WATER FILM HELD BY A DISSOLVED IONIC RESIDUE

1. Statement

A flat, inert surface carries Γ moles per unit area of a non-volatile salt that gives i ions per formula unit. The surface is in equilibrium with air of relative humidity r, written as a fraction. If the salt is fully dissolved and the solution is ideal, the amount of water held per unit area is

n = iΓ r/(1 − r).   (1)

With V_w the molar volume of liquid water, this water makes a layer of thickness

h_w = iΓV_w r/(1 − r).   (2)

The dissolved salt, of partial molar volume V_s, adds its own volume, so the whole liquid film has the thickness

h = h_w + ΓV_s.   (3)

With M_w the molar mass of water, the molality b of the film (moles of salt per mass of water) and its molar concentration c (moles of salt per volume of solution) are

b = (1 − r)/(iM_w r),   c = (1 − r)/[iV_w r + V_s(1 − r)].   (4)

Neither contains Γ. The humidity sets the composition of the film, and at a given humidity the thickness is proportional to the loading.

The fully dissolved state is the equilibrium state in the range

r_d < r < 1,   with r_d = 1/(1 + iM_w b_sat),   (5)

where b_sat is the molality of the saturated solution. The threshold r_d is called the deliquescence humidity. Below it the equilibrium state is the dry crystal. These results hold under the premises P1 to P5 that follow.

2. Premises and conventions

Amounts of substance, Gibbs energies and volumes of the deposit are taken per unit area of the surface, so that a volume is a thickness. Chemical potentials are per mole, R is the gas constant, T the absolute temperature and ln the natural logarithm. Amounts of salt count formula units.

P1. The surface. The substrate is flat, takes up neither water nor ions, and reacts with neither. The salt does not evaporate, so its total amount Γ is fixed. The liquid lies on the substrate as a layer of uniform thickness and composition.

P2. Bulk phases. The Gibbs energy of the deposit is the sum of the bulk Gibbs energies of its liquid and its solid. The model assigns no energy to interfaces and has no applied field. The temperature T and the total pressure p are fixed and the same in all phases.

P3. The air. The air is an ideal gas mixture and is a reservoir: its partial pressure of water, p_w, does not change when the deposit takes up or gives off water. Its other components do not dissolve. The relative humidity is r = p_w/p_0, where p_0 is the partial pressure of water in air that is in equilibrium with a flat surface of pure liquid water at the same T and p. We take 0 < r < 1.

P4. The solution. Each dissolved formula unit dissociates completely into ν₊ cations and ν₋ anions, whose charges sum to zero, and

i = ν₊ + ν₋.

The ions take part in no further reaction, and the dissociation of water is left out. A liquid that contains the amount n of water and the amount s of dissolved salt therefore contains the total amount of particles

N = n + is.

Water, cations and anions have the mole fractions

x_w = n/N,   x₊ = ν₊s/N,   x₋ = ν₋s/N,

which sum to one. The solution is ideal in these three species, which means that its Gibbs energy is

G_l(n, s) = nμ_w° + sμ_s° + RT[n ln x_w + ν₊s ln x₊ + ν₋s ln x₋].   (6)

Here μ_w° is the molar Gibbs energy of pure liquid water, and μ_s° is a reference Gibbs energy for one mole of dissolved formula units. Both depend on T and p and are independent of composition. Their pressure derivatives at fixed T define the two molar volumes,

V_w = ∂μ_w°/∂p,   V_s = ∂μ_s°/∂p,

and we take V_w > 0 and V_s ≥ 0. A term of (6) whose amount is zero is given its limiting value, zero.

P5. The solid. Salt that is not dissolved, of amount Γ − s, is a single anhydrous crystalline phase with molar Gibbs energy μ_c. The solution that is in equilibrium with this crystal at the given T and p has the molality b_sat.

3. Proof

The proof finds the chemical potentials of the air and the liquid, minimises the total Gibbs energy first over the amount of water and then over the amount of dissolved salt, and converts the resulting amounts into a thickness and a concentration.

Step 1. Chemical potential of water in the air.

In an ideal gas mixture the chemical potential of a component at fixed temperature changes by RT times the logarithm of the ratio of its partial pressures. The chemical potential of the water vapour thus obeys

μ_g(p_w) = μ_g(p_0) + RT ln(p_w/p_0).

By the definition of p_0 in P3, vapour at that partial pressure is in equilibrium with pure liquid water at the same T and p, so μ_g(p_0) = μ_w°. Hence

μ_g = μ_w° + RT ln r.   (7)

Step 2. Chemical potential of water in the liquid.

By definition μ_w = ∂G_l/∂n at fixed s, T and p. Since ∂N/∂n = 1, the first term in the bracket of (6) has the derivative

∂[n ln(n/N)]/∂n = ln x_w + 1 − n/N.

The two ionic terms depend on n through N, and together they give

−ν₊s/N − ν₋s/N = −is/N.

The sum of these contributions is ln x_w + 1 − (n + is)/N. The last two terms cancel because N = n + is, which leaves

μ_w = μ_w° + RT ln x_w.   (8)

The salt enters (8) through the total amount of ions, is, and the charges and chemical identities of the ions do not appear.

Step 3. Chemical potential of the salt in the liquid.

Cations and anions are added together as neutral formula units, so the chemical potential of the salt is μ_s = ∂G_l/∂s at fixed n, T and p. Now ∂N/∂s = i. The water term in the bracket of (6) gives −in/N. The cation term gives

ν₊ ln x₊ + ν₊ − ν₊is/N,

and the anion term gives the same expression with ν₋ and x₋. The parts without a logarithm add up to i − i(n + is)/N, which is zero. Therefore

μ_s = μ_s° + RT(ν₊ ln x₊ + ν₋ ln x₋).   (9)

The ions together have the mole fraction is/N = 1 − x_w, and they share it in the ratio ν₊ : ν₋. Thus x₊ = (ν₊/i)(1 − x_w) and x₋ = (ν₋/i)(1 − x_w). Inserting these into (9) gives

μ_s = μ_s° + RT[K + i ln(1 − x_w)],   (10)

where K = ν₊ ln(ν₊/i) + ν₋ ln(ν₋/i) is a constant of the salt. Multiplying (8) by n and (9) by s and adding reproduces (6) term by term, so that

G_l = nμ_w + sμ_s.   (11)

Step 4. The function to be minimised.

At fixed T and p, the equilibrium of the closed system made of deposit and air is the state of least total Gibbs energy. By P2 the deposit contributes G_l + (Γ − s)μ_c. By P3 the chemical potential μ_g is constant, so the air loses the Gibbs energy nμ_g when it gives the amount n of water to the deposit. Apart from a constant, the total is

Ω(n, s) = G_l(n, s) + (Γ − s)μ_c − nμ_g.   (12)

It is to be minimised over n ≥ 0 and 0 ≤ s ≤ Γ.

Step 5. Minimum over the amount of water.

Hold s fixed at a positive value. From (12), (8) and (7),

∂Ω/∂n = μ_w − μ_g = RT ln(x_w/r).   (13)

A second differentiation gives

∂²Ω/∂n² = RT(1/n − 1/N) = RT is/(nN),

which is positive. As n runs from zero to infinity, x_w = n/(n + is) rises steadily from 0 to 1 and so passes the value r once. Below that point the derivative (13) is negative and taking up water lowers Ω. Above it the derivative is positive and giving off water lowers Ω. The single stationary point is therefore the minimum, and it lies at

x_w = r.   (14)

This is Raoult's law for the film. Written out, it reads n = r(n + is), or n(1 − r) = isr, so that

n = is r/(1 − r).   (15)

For s = 0 the function (12) reduces to Γμ_c − nRT ln r. It increases with n because ln r is negative, and its minimum is at n = 0. Equation (15) thus covers this case too.

Step 6. Minimum over the amount of dissolved salt.

The molality of the liquid is b = s/(nM_w). Dividing the numerator and denominator of x_w = n/(n + is) by n relates the mole fraction of water to it:

x_w = 1/(1 + iM_w b).   (16)

For the saturated solution, b = b_sat, the right side is the quantity r_d defined in (5). By P5 that solution is in equilibrium with the crystal, so the salt has the same chemical potential in both. Equation (10) then gives

μ_c = μ_s° + RT[K + i ln(1 − r_d)].   (17)

Next insert (11) into (12) and collect the terms in n and in s:

Ω = Γμ_c + n(μ_w − μ_g) + s(μ_s − μ_c).

At the minimum over n the middle term vanishes, by (13) and (14). In the last term μ_s is given by (10) with x_w = r. When (17) is subtracted from it, μ_s° and K cancel. The least value of Ω for a given s is therefore

Ω_min(s) = Γμ_c + s·iRT ln[(1 − r)/(1 − r_d)].   (18)

This is a linear function of s, and the sign of its slope decides the state of the deposit.

For r > r_d the argument of the logarithm is less than one and the slope is negative. The minimum lies at the upper end, s = Γ, where all the salt is dissolved.

For r < r_d the slope is positive. The minimum lies at s = 0, where by (15) also n = 0, and the deposit is the dry crystal.

For r = r_d the slope is zero. Crystal and saturated solution then coexist in any proportion.

This proves the range (5). The threshold r_d does not contain Γ, so in this model a light and a heavy deposit of the same salt dissolve at the same humidity. Setting s = Γ in (15) proves (1).

Step 7. Thickness.

The volume of a phase is the derivative of its Gibbs energy with respect to pressure at fixed temperature and amounts. The bracket in (6) does not contain p, so the volume of the liquid per unit area is

∂G_l/∂p = nV_w + sV_s.

By P1 the liquid is a uniform layer, and its volume per unit area is its thickness. With s = Γ and n from (1),

h = nV_w + ΓV_s = iΓV_w r/(1 − r) + ΓV_s.

The first term is the thickness h_w that the water would have as a pure liquid. This proves (2) and (3).

Step 8. Composition.

With all the salt dissolved, the molality is b = Γ/(nM_w) and the molar concentration is c = Γ/h. Both n and h are proportional to Γ, which therefore cancels:

b = 1/[iM_w r/(1 − r)],   c = 1/[iV_w r/(1 − r) + V_s].

Multiplying numerator and denominator of each by 1 − r gives (4) and completes the proof.

4. Consequences

Share of the salt in the thickness. Dividing the second term of (3) by the first and using (4) gives

(h − h_w)/h_w = V_s(1 − r)/(iV_w r) = bM_wV_s/V_w.   (19)

The molality falls as r rises, from b_sat at r_d towards zero as r approaches 1. In the range (5) the ratio (19) therefore does not exceed b_sat M_wV_s/V_w, and h/h_w tends to 1 as the air approaches saturation.

Onset of the film. The definition of r_d gives r_d/(1 − r_d) = 1/(iM_w b_sat). As r approaches r_d from above, (2) tends to

h_w,d = ΓV_w/(M_w b_sat).   (20)

Below r_d the deposit holds no water. The water thickness thus jumps from zero to h_w,d at the threshold.

Dependence on humidity. From (2), ln h_w is a constant plus ln r − ln(1 − r), so

d(ln h_w)/dr = 1/r + 1/(1 − r) = 1/[r(1 − r)].   (21)

The film thickens steadily with humidity, and h_w grows without bound as r approaches 1. The humidity r₂ at which the water thickness is twice its value at r follows from r₂/(1 − r₂) = 2r/(1 − r), whose solution is

r₂ = 2r/(1 + r).   (22)

Independence of loading without ideality. Replace (6) by any Gibbs energy that is extensive, so that G_l(λn, λs) = λG_l(n, s) for every λ > 0. Differentiating this relation with respect to n gives μ_w(λn, λs) = μ_w(n, s), so μ_w is a function of the ratio n/s. Suppose that this function is strictly increasing and takes the value μ_g, and that the salt is fully dissolved. The condition μ_w = μ_g then fixes a single value of n/Γ at each humidity. Differentiating the same relation with respect to p shows that the volume also scales with λ. Hence h is proportional to Γ, and b and c are independent of Γ, for such a solution as well. The premise of ideality supplies the particular factor i r/(1 − r).

Sheet conductance. Add the premise that the film is an ohmic conductor whose conductivity σ is set by its composition, temperature and pressure, and that it is probed without disturbing that composition. A strip of film of width W and length ℓ has the cross-section hW and the conductance σhW/ℓ. The conductance of a square, W = ℓ, is the sheet conductance Y = σh. Define the molar conductivity by Λ = σ/c. Since ch = Γ,

Y = Λch = ΛΓ.   (23)

By (4) the composition, and with it Λ, is independent of the loading. At fixed humidity the sheet conductance is therefore proportional to Γ: more residue gives a thicker layer of the same electrolyte.

5. Numerical illustration: sodium chloride on solder mask

A solder mask carries sodium chloride at a mass loading w = 1 μg/cm² in air at 85% relative humidity, so that r = 0.85. The formula unit NaCl gives one cation and one anion, and i = 2. Its mass is 58.44 amu and that of a water molecule is 18.015 amu, which give the molar masses M_s = 58.44 g/mol and M_w = 18.015 g/mol.

The mask is modelled as the flat, inert substrate of P1 and the brine as the ideal solution of P4. Four round parameters of this model are assumed for the temperature of the exposure:

density of liquid water, ρ_w = 1.0 g/cm³;
partial molar volume of the dissolved salt, V_s = 20 cm³/mol;
saturation molality, b_sat = 6 mol/kg;
molar conductivity of the film at this humidity, Λ = 50 S cm²/mol.

The results below are those of this model.

State of the deposit. Equation (5) gives the threshold

r_d = 1/(1 + iM_w b_sat) = 0.822.

The humidity of the air lies above it, so the salt is fully dissolved and (1) to (4) apply. By (18) with s = Γ, the Gibbs energy of the dissolved state relative to the dry crystal is −0.340 RT per mole of salt.

Amounts. The molar loading and the molar volume of water are

Γ = w/M_s = 1.71 × 10⁻⁴ mol/m²,
V_w = M_w/ρ_w = 18.0 cm³/mol.

The humidity factor is r/(1 − r) = 5.67, so each formula unit holds 11.3 water molecules. By (1),

n = 0.00194 mol/m²,

which is a mass of 3.49 μg of water per square centimetre.

Thickness. Equation (2) gives

h_w = iΓV_w r/(1 − r) = 34.9 nm.

The dissolved salt adds ΓV_s = 3.42 nm, which is 9.8% of h_w, in agreement with (19). The whole film has the thickness

h = 38.4 nm.

By (20), the water thickness at the onset of the film is 28.5 nm. By (21), at the given humidity h_w grows at a rate of 7.8% per percentage point of relative humidity, and by (22) it doubles when the relative humidity rises to 91.9%.

How does the film appear and grow as the air becomes more humid? The plot shows the equilibrium thicknesses h and h_w against r at the fixed loading w = 1 μg/cm², with the assumed ρ_w, V_s and b_sat: both are zero below r_d = 0.822, where the salt dissolves and h_w jumps to 28.5 nm. Above the threshold they rise ever more steeply, separated by the constant 3.42 nm that the dissolved salt adds.

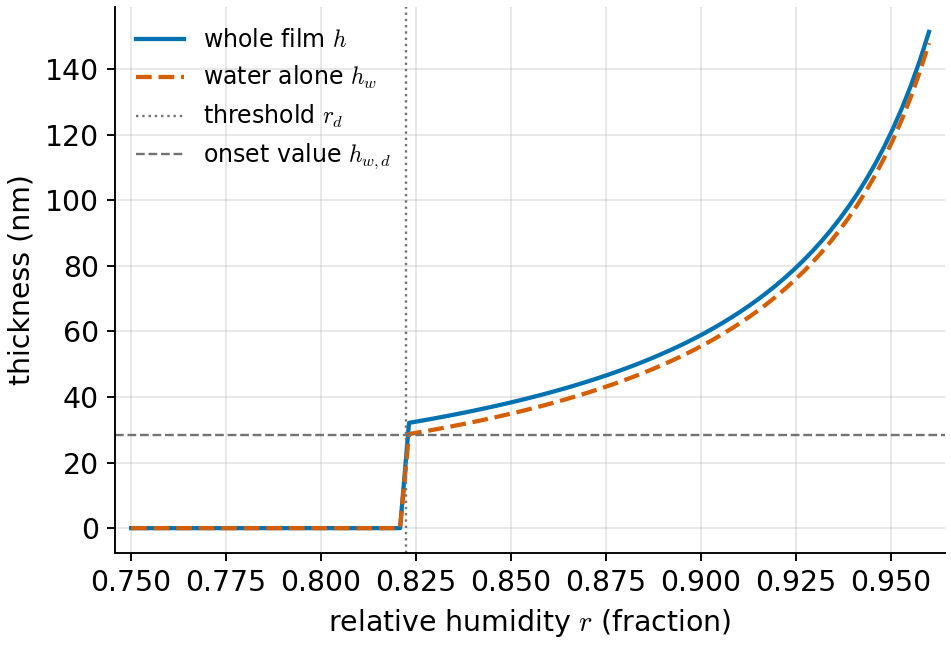

Composition and conductance. Equation (4) gives

b = 4.90 mol/kg,   c = 4.46 mol/L,

and this molality is below the assumed b_sat, as complete dissolution requires. By (23) the sheet resistance of the film is 1/Y = 1.17 × 10⁶ Ω per square.

Ten times the loading at the same humidity gives a film 384 nm thick with a sheet resistance of 1.17 × 10⁵ Ω per square, while the concentration stays at 4.46 mol/L.